# Two-mode squeezed vacuum in a condensate: what if the quasiparticle vacuum is not empty?

**Question.** I am treating the modes $\pm\mathbf k$ of a sodium Bose–Einstein condensate as a two-mode squeezed vacuum,

$$|\psi\rangle=e^{r(ab-a^\dagger b^\dagger)}|0,0\rangle=\frac{1}{\cosh r}\sum_{n=0}^\infty(-\tanh r)^n|n,n\rangle .$$

This gives thermal marginals with $\bar n=\sinh^2 r$ and $\mathrm{Var}(x_1+x_2)=\mathrm{Var}(p_1-p_2)=e^{-2r}$. My gas has a temperature, though. Where does the derivation use $T=0$, and what changes first when I drop it?

---

**Answer.** The assumption enters when the squeezing operator acts on $|0,0\rangle$, that is, when both Bogoliubov modes are taken to be empty. With a mean thermal occupation $N$ in each of them, both EPR variances become $(2N+1)e^{-2r}$. The first correction is a relative increase of $2e^{-E/k_BT}$, where $E$ is the quasiparticle energy.

## Model and conventions

Take a uniform, single-component gas with contact repulsion and periodic boundaries. Keep the Hamiltonian to quadratic order in the noncondensate modes, and set the condensate density equal to the total density $\rho_0$. Let $a=a_{\mathbf k}$ and $b=a_{-\mathbf k}$, with the condensate phase set to zero. The quadratures are $x_1=(a+a^\dagger)/\sqrt2$ and $p_1=(a-a^\dagger)/(i\sqrt2)$, and likewise $x_2,p_2$ for $b$, so each has vacuum variance $1/2$. For one pair,

$$H=(\epsilon+\mu)(a^\dagger a+b^\dagger b)+\mu(ab+a^\dagger b^\dagger),$$

$$\epsilon=\frac{\hbar^2k^2}{2m},\qquad \mu=\frac{4\pi\hbar^2a_s\rho_0}{m}.$$

## Where the assumption enters

Write $S=e^{r(ab-a^\dagger b^\dagger)}$ and define the quasiparticle operators

$$\alpha=SaS^\dagger=a\cosh r+b^\dagger\sinh r,\qquad \beta=SbS^\dagger=b\cosh r+a^\dagger\sinh r .$$

Multiplying out gives

$$\alpha^\dagger\alpha+\beta^\dagger\beta=\cosh 2r\,(a^\dagger a+b^\dagger b)+\sinh 2r\,(ab+a^\dagger b^\dagger)+2\sinh^2 r .$$

Hence $H=E(\alpha^\dagger\alpha+\beta^\dagger\beta)+\text{const}$, provided $E\cosh2r=\epsilon+\mu$ and $E\sinh2r=\mu$. These two conditions give

$$E=\sqrt{\epsilon(\epsilon+2\mu)},\qquad e^{-2r}=\cosh2r-\sinh2r=\frac{\epsilon}{E}.$$

Now impose the assumption, $\alpha|\psi\rangle=\beta|\psi\rangle=0$. Since $a^\dagger a-b^\dagger b=\alpha^\dagger\alpha-\beta^\dagger\beta$, the state contains equal numbers in the two modes: $|\psi\rangle=\sum_n c_n|n,n\rangle$. The condition $\alpha|\psi\rangle=0$ then reads $c_{n+1}\cosh r+c_n\sinh r=0$, which produces the factor $-\tanh r$ in your Schmidt form.

## Dropping it

At temperature $T$ the pair is in the Gibbs state of $H$. Because $H$ is $S$ acting on two independent oscillators of energy $E$, up to a constant,

$$\rho=S(\tau\otimes\tau)S^\dagger,\qquad \tau=(1-q)\sum_n q^n|n\rangle\langle n|,\qquad q=e^{-E/k_BT}.$$

To first order in $q$, at most one quasiparticle is present:

$$\rho=(1-2q)\,S|0,0\rangle\langle0,0|S^\dagger+q\,S\big(|1,0\rangle\langle1,0|+|0,1\rangle\langle0,1|\big)S^\dagger+O(q^2).$$

The squeezing operator rescales the EPR combinations:

$$S^\dagger(x_1+x_2)S=e^{-r}(x_1+x_2),\qquad S^\dagger(p_1-p_2)S=e^{-r}(p_1-p_2).$$

Before this rescaling, either variance is 1 in $|0,0\rangle$ and $3/2+1/2=2$ in $|1,0\rangle$ or $|0,1\rangle$. The common variance $V$ is therefore

$$V=e^{-2r}\big[(1-2q)\cdot1+2q\cdot2\big]+O(q^2)=e^{-2r}(1+2q)+O(q^2).$$

Summing all orders with $N=q/(1-q)$ gives

$$V=(2N+1)e^{-2r}=\frac{\epsilon}{E}\coth\frac{E}{2k_BT}.$$

Two other parts of the result change as well:

- **Schmidt form.** The number difference $a^\dagger a-b^\dagger b$ acquires the variance $2N(N+1)=2q+O(q^2)$. It is zero in $|\psi\rangle$.
- **Marginal.** Each mode remains thermal, because its reduced state is Gaussian with $\langle a\rangle=\langle a^2\rangle=0$. Its occupation becomes $\bar n=\sinh^2r+N\cosh2r$.

## Size in a sodium model

Take $m=$ 22.99 amu and a pair of wavelength 5000 nm. The assumed model parameters are a density of 10¹⁴ $\mathrm{cm^{-3}}$ and a scattering length of 3 nm. Then:

- $\mu/k_B=$ 79.5 nK
- $\epsilon/k_B=$ 16.7 nK
- $E/k_B=$ 54.1 nK
- $e^{-2r}=$ 0.308

| $T$ (nK) | $N$ | first-order increase $2q$ (%) | full increase $2N$ (%) | $V$ |
|---|---|---|---|---|
| 10 | 0.00449 | 0.893 | 0.897 | 0.311 |
| 20 | 0.0716 | 13.4 | 14.3 | 0.352 |
| 40 | 0.349 | 51.7 | 69.7 | 0.523 |
| 100 | 1.39 | 116 | 279 | 1.17 |

At 20 nK the variance is thus 14.3 % above the vacuum formula. The occupation of each atomic mode rises from 0.389 to 0.516, a larger relative change.

## When the EPR entanglement disappears

In this normalisation every separable state obeys the Duan inequality $\mathrm{Var}(x_1+x_2)+\mathrm{Var}(p_1-p_2)\ge2$, so $V<1$ proves entanglement. Conversely, the smallest eigenvalue of the covariance matrix here is $V/2$. If $V\ge1$, no quadrature has less than vacuum noise, and this Gaussian state is a mixture of product coherent states, hence separable.

The condition $V<1$ reads

$$\frac{1+q}{1-q}<e^{2r}=\frac{1+\tanh r}{1-\tanh r}\quad\Longleftrightarrow\quad q<\tanh r .$$

The pair is therefore entangled below

$$k_BT_*=\frac{E}{\ln\coth r},$$

which is 85.0 nK in this model. The last row of the table lies above that temperature.

The full variance $V=(2N+1)e^{-2r}$ is compared with its first-order form $e^{-2r}(1+2q)$ as the temperature varies, for the pair of wavelength 5000 nm at a density of 10¹⁴ $\mathrm{cm^{-3}}$ and a scattering length of 3 nm. Both curves leave the vacuum value together, but the full result then rises faster and crosses $V=1$ at $T_*$. The first-order form is still below 1 there, so it would wrongly indicate entanglement above $T_*$.

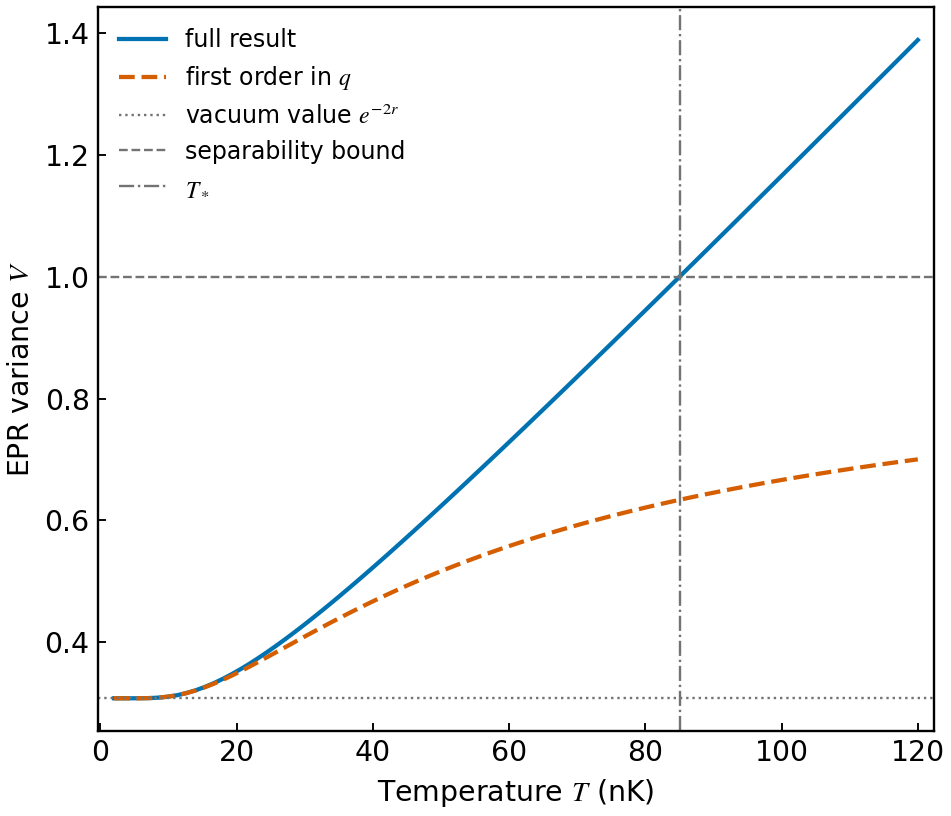

## Two consequences

**Long wavelengths.** The vacuum formula gives $e^{-2r}=\epsilon/E\to0$ as $k\to0$. At fixed $T>0$, however, $E\to0$ and $\coth(E/2k_BT)\to2k_BT/E$, so

$$V\to\frac{2k_BT\,\epsilon}{E^2}=\frac{2k_BT}{\epsilon+2\mu}\to\frac{k_BT}{\mu}.$$

At 20 nK this limit is 0.251. The first-order formula cannot be used there, because $q\to1$.

**Entropy.** Let $g(y)=(y+1)\ln(y+1)-y\ln y$. At $T=0$ the pair is pure, and the marginal entropy $g(\sinh^2r)=$ 0.824 nats is its entanglement entropy. At 20 nK the marginal entropy is 0.973 nats, while the pair itself has entropy $2g(N)=$ 0.526 nats. The marginal entropy then no longer measures entanglement: at $r=0$ it would equal $g(N)>0$, although the state $\tau\otimes\tau$ is a product.

So keep $r$ as determined by $\epsilon/\mu$, and replace $e^{-2r}$ by $(2N+1)e^{-2r}$ in both EPR variances. The Schmidt form itself belongs to $N=0$.